# Lorenz ratio and peak temperature of a tungsten via from electrical readings

## 1. Problem

A tungsten via joins two thick metal levels. Its shape is unknown; it may taper. Current heats the via, and no thermometer reaches its interior. Find the ratio $L=\rho k/T$ of the via metal and the peak temperature from electrical readings.

**Symbols.** $\rho$: electrical resistivity. $\sigma=1/\rho$. $k$: thermal conductivity. $T$: absolute temperature. $\varphi$: electric potential, 0 at one end face and $V>0$ at the other. $I>0$: magnitude of the current.

**Premises**

- The state is steady, and $\rho$ and $k$ are positive scalars that depend on $T$ alone.
- Each end face is an equipotential at the level temperature $T_0$.
- Neither current nor heat crosses the side wall.
- Thermoelectric effects and contact resistances are left out.
- $\rho k=LT$ with constant $L$ (Wiedemann-Franz form). The value of $L$ is left free.
- $\rho$ is linear in $T$ over the range used.
- Thermal expansion is left out, so resistance at uniform temperature is proportional to $\rho$.

**Data.** The readings are made for this exercise and rounded as data are.

Set A: resistance at a sense voltage of 2 mV, with the whole sample at the stage temperature.

| Stage temperature (K) | Resistance (Ω) |
|---|---|
| 300 | 4.001 |
| 350 | 4.399 |
| 400 | 4.802 |
| 450 | 5.199 |

Set B: current at higher voltage, with both levels at $T_0=$ 300 K.

| Voltage (mV) | Current (mA) |
|---|---|
| 60 | 14.01 |
| 80 | 17.86 |
| 100 | 21.25 |

Standard uncertainties are 0.002 Ω for each resistance and 0.01 mA for each current in set B. These errors are independent. Voltages and stage temperatures are first taken as free of error; section 6 treats their scale errors.

## 2. Voltage fixes the peak temperature

Charge and energy balance:

$$\nabla\cdot(\sigma\nabla\varphi)=0,\qquad \nabla\cdot(k\nabla T)=-\sigma|\nabla\varphi|^2 .$$

Define

$$\Theta(T)=\int_{T_0}^{T}\rho(T')\,k(T')\,dT' .$$

Then $\nabla\Theta=\rho k\nabla T$, so $k\nabla T=\sigma\nabla\Theta$ and

$$\nabla\cdot(\sigma\nabla\Theta)=-\sigma|\nabla\varphi|^2 .$$

Compare $\Theta$ with $\varphi(V-\varphi)/2$. By charge balance,

$$\nabla\cdot\left[\sigma\nabla\frac{\varphi(V-\varphi)}{2}\right]
=\nabla\cdot\left[\left(\frac V2-\varphi\right)\sigma\nabla\varphi\right]
=-\sigma|\nabla\varphi|^2 .$$

The difference $w=\Theta-\varphi(V-\varphi)/2$ therefore obeys $\nabla\cdot(\sigma\nabla w)=0$. It vanishes on the end faces and has zero normal derivative on the side wall. Multiply by $w$ and integrate by parts over the via: $\int\sigma|\nabla w|^2\,d^3r=0$. Hence $w=0$ everywhere, and

$$\Theta(T)=\frac{\varphi(V-\varphi)}{2}.$$

Consequences:

- Temperature is a function of potential, so each equipotential is isothermal.
- The maximum lies at $\varphi=V/2$, which gives the Kohlrausch relation

$$\int_{T_0}^{T_{\max}}\rho k\,dT=\frac{V^2}{8}.$$

- With $\rho k=LT$, the integral is $L(T_{\max}^2-T_0^2)/2$, so

$$T_{\max}^2=T_0^2+\frac{V^2}{4L}.$$

The shape of the via has dropped out.

## 3. Current measures the heating

Let $x=\varphi/V$ and define the heating parameter

$$p=\frac{V^2}{4LT_0^2}.$$

The temperature at potential $xV$ is $T=T_0\tau$, with

$$\tau(x)=\sqrt{1+4p\,x(1-x)},\qquad T_{\max}=T_0\sqrt{1+p}.$$

Write the resistance at uniform temperature as $R_0+b(T-T_0)$ and set $A=bT_0/R_0$. Then

$$\frac{\rho(T)}{\rho(T_0)}=1+A(\tau-1).$$

Introduce $\psi$ by $d\psi=\rho(T_0)\,\sigma\,d\varphi$. This is possible because $\sigma$ depends on $\varphi$ alone. Charge balance becomes $\nabla^2\psi=0$, the same boundary problem as for the unheated via. The current is therefore the difference of $\psi$ between the end faces, divided by $R_0$:

$$I=\frac{V}{R_0}\,g(p,A),\qquad g(p,A)=\int_0^1\frac{dx}{1+A(\tau-1)} .$$

So the measured ratio

$$y=\frac{R_0I}{V}$$

must equal $g(p,A)$. Shape enters through $R_0$, which is measured.

**One root.** For $A>0$ and $0<x<1$ the integrand falls as $p$ grows. Thus $g$ falls from 1 at $p=0$ towards 0 at large $p$. Each $y$ between 0 and 1 gives one $p$.

**Small heating.** To first order in $p$, $\tau-1=2p\,x(1-x)$. The mean of $x(1-x)$ is $1/6$, so $g\approx1-Ap/3$.

**Check on a straight via.** Take $\rho=cT$ and constant $k$, so that $L=ck$ and $A=1$. Let the length be $2a$ and the current density $J$. The heat equation $kT''=-cJ^2T$ has the solution $T=T_{\max}\cos(\kappa z)$, with $\kappa=J\sqrt{c/k}$. Put $\theta=\kappa a<\pi/2$. Then

$$V=\frac{2JcT_{\max}\sin\theta}{\kappa},\qquad \frac{V^2}{4L}=T_{\max}^2\sin^2\theta=T_{\max}^2-T_0^2 .$$

This agrees with section 2. The resistance ratio is $y=\theta/\tan\theta$ with $\tan\theta=\sqrt p$, which agrees with $g(p,1)$.

## 4. Inversion

**Step 1: line through set A.** Let $\bar T$ and $\bar R$ be the means of the four readings and $S=\sum_i(T_i-\bar T)^2$. Least squares gives

$$b=\frac{\sum_i(T_i-\bar T)R_i}{S},\qquad R_0=\bar R-b(\bar T-T_0).$$

Results:

- $b=$ 0.00799 Ω/K
- $R_0=$ 4.0007 Ω
- $A=$ 0.5994

**Step 2: heating parameter.** Form $y$ for each reading in set B and solve $g(p,A)=y$ numerically.

**Step 3: Lorenz ratio.** Use

$$L=\frac{V^2}{4pT_0^2}.$$

| $V$ (mV) | $y$ | $p$ | $L$ (V²/K²) | $T_{\max}$ (K) |
|---|---|---|---|---|
| 60 | 0.9342 | 0.383 | 2.61 × 10⁻⁸ | 352.8 |
| 80 | 0.8932 | 0.685 | 2.60 × 10⁻⁸ | 389.4 |
| 100 | 0.8501 | 1.07 | 2.60 × 10⁻⁸ | 431.6 |

All three peak temperatures lie inside the range of set A, so the fitted line is not extrapolated.

**The integral matters.** The first-order formula would give $p=3(1-y)/A$. At 100 mV this leads to $L=$ 3.70 × 10⁻⁸ V²/K², which is 43 % above the value from the full integral.

The first-order curve drops increasingly below the full integral as the voltage rises, while the readings of set B follow the full integral. Both curves show $y$ against $V$ for fixed $T_0=$ 300 K, $A=$ 0.5994 and $L=$ 2.60 × 10⁻⁸ V²/K². This $L$ comes from the reading at 100 mV, so the full curve passes through that point by construction; the other two readings were not used to set it.

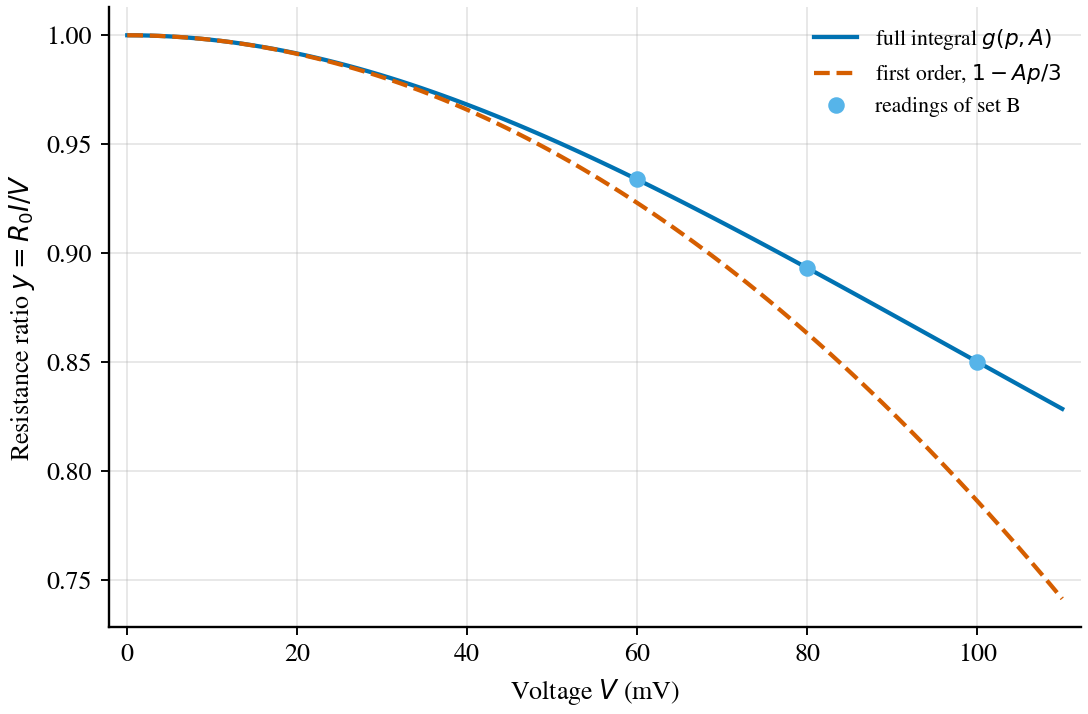

**Heating during set A.** To first order, the sense voltage $V_s$ raises the resistance at stage temperature $T_s$ by $bV_s^2/(12LT_s)$. The rise is largest at the coldest stage setting. There it is 3.4 × 10⁻⁴ Ω, below the reading uncertainty.

## 5. How random errors carry through

Differentiate $g(p,A)=y$:

$$g_p\,\delta p+g_A\,\delta A=y\left(\frac{\delta R_0}{R_0}+\frac{\delta I}{I}\right),\qquad
\frac{\delta A}{A}=\frac{\delta b}{b}-\frac{\delta R_0}{R_0}.$$

The subscripts denote partial derivatives:

$$g_p=-A\int_0^1\frac{2x(1-x)}{\tau[1+A(\tau-1)]^2}dx,\qquad
g_A=-\int_0^1\frac{\tau-1}{[1+A(\tau-1)]^2}dx .$$

At fixed $V$ and $T_0$, $\delta L/L=-\delta p/p$. With the positive factors

$$m=-\frac{y}{p\,g_p},\qquad n=\frac{A\,g_A}{p\,g_p},$$

the result is

$$\frac{\delta L}{L}=m\frac{\delta I}{I}+(m-n)\frac{\delta R_0}{R_0}+n\frac{\delta b}{b}.$$

For small heating $m\approx3/(Ap)$ and $n\approx1$. The factor $m$ then grows as $1/V^2$ when the voltage is lowered: the signal is a small departure of $y$ from 1.

The errors of $\bar R$ and $b$ are uncorrelated, since $\sum_i(T_i-\bar T)=0$. Because $R_0=\bar R-b(\bar T-T_0)$ and $\bar T\ne T_0$, the errors of $R_0$ and $b$ are correlated. For reading uncertainty $s_R$,

$$\operatorname{var}R_0=s_R^2\left[\frac14+\frac{(\bar T-T_0)^2}{S}\right],\quad
\operatorname{var}b=\frac{s_R^2}{S},\quad
\operatorname{cov}(R_0,b)=-\frac{s_R^2(\bar T-T_0)}{S}.$$

With $s_I$ for the current uncertainty, the relative variance of $L$ is

$$u_L^2=m^2\frac{s_I^2}{I^2}+(m-n)^2\frac{\operatorname{var}R_0}{R_0^2}
+n^2\frac{\operatorname{var}b}{b^2}+2n(m-n)\frac{\operatorname{cov}(R_0,b)}{R_0b}.$$

For the peak temperature, $T_{\max}=T_0\sqrt{1+p}$ gives

$$u_T=\frac{T_0\,p}{2\sqrt{1+p}}\,u_L .$$

| $V$ (mV) | $m$ | $n$ | $u_L$ (%) | $u_T$ (K) |
|---|---|---|---|---|
| 60 | 16.4 | 1.06 | 1.3 | 0.62 |
| 80 | 10.5 | 1.10 | 0.64 | 0.51 |
| 100 | 7.85 | 1.15 | 0.41 | 0.45 |

The highest voltage gives the smallest relative uncertainty of $L$. Take that value as the estimate and use the other two readings as a test.

**Test of the voltage law.** The premises require one $L$ at all voltages. In the difference of two values of $\ln L$, the current errors are independent, but the errors of $R_0$ and $b$ are shared. Their coefficients must be subtracted before squaring.

- 60 mV against 100 mV: the difference of $\ln L$ is 0.0064, with standard uncertainty 0.013.
- 80 mV against 100 mV: the difference is −5.2 × 10⁻⁴, with standard uncertainty 0.0071.

Both differences lie within one standard uncertainty. The data are consistent with a constant $L$.

## 6. Scale errors

Let an instrument read too high by the same small fraction $\epsilon$ in both sets.

- **Voltmeter.** $R_0$, $b$ and $V$ all scale by $1+\epsilon$. Then $y$, $A$ and $p$ do not change, while $\delta L/L=2\epsilon$. The inferred $T_{\max}$ does not change.
- **Ammeter.** $R_0$ and $b$ scale by $1/(1+\epsilon)$, and $I$ scales by $1+\epsilon$. Then $y$, $A$, $p$, $L$ and $T_{\max}$ do not change.
- **Absolute temperature scale.** $b$ scales by $1/(1+\epsilon)$ and $T_0$ by $1+\epsilon$. Then $A$ and $p$ do not change, while $\delta L/L=-2\epsilon$ and $\delta T_{\max}/T_{\max}=\epsilon$.

The first two results follow because $p$ is found from resistance ratios.

## 7. Result

From the reading at 100 mV:

- $L=$ 2.60 × 10⁻⁸ V²/K², with standard uncertainty 1.1 × 10⁻¹⁰ V²/K².
- $T_{\max}=$ 431.6 K, with standard uncertainty 0.45 K.

For comparison, the Sommerfeld value for a degenerate electron gas with elastic scattering is

$$L_S=\frac{\pi^2}{3}\left(\frac{k_B}{e}\right)^2 ,$$

or 2.44 × 10⁻⁸ V²/K². The inferred $L$ exceeds it by 15 standard uncertainties. Inserting $L_S$ in the peak-temperature formula at 100 mV would give 438.6 K, which is 7.0 K above the inferred peak.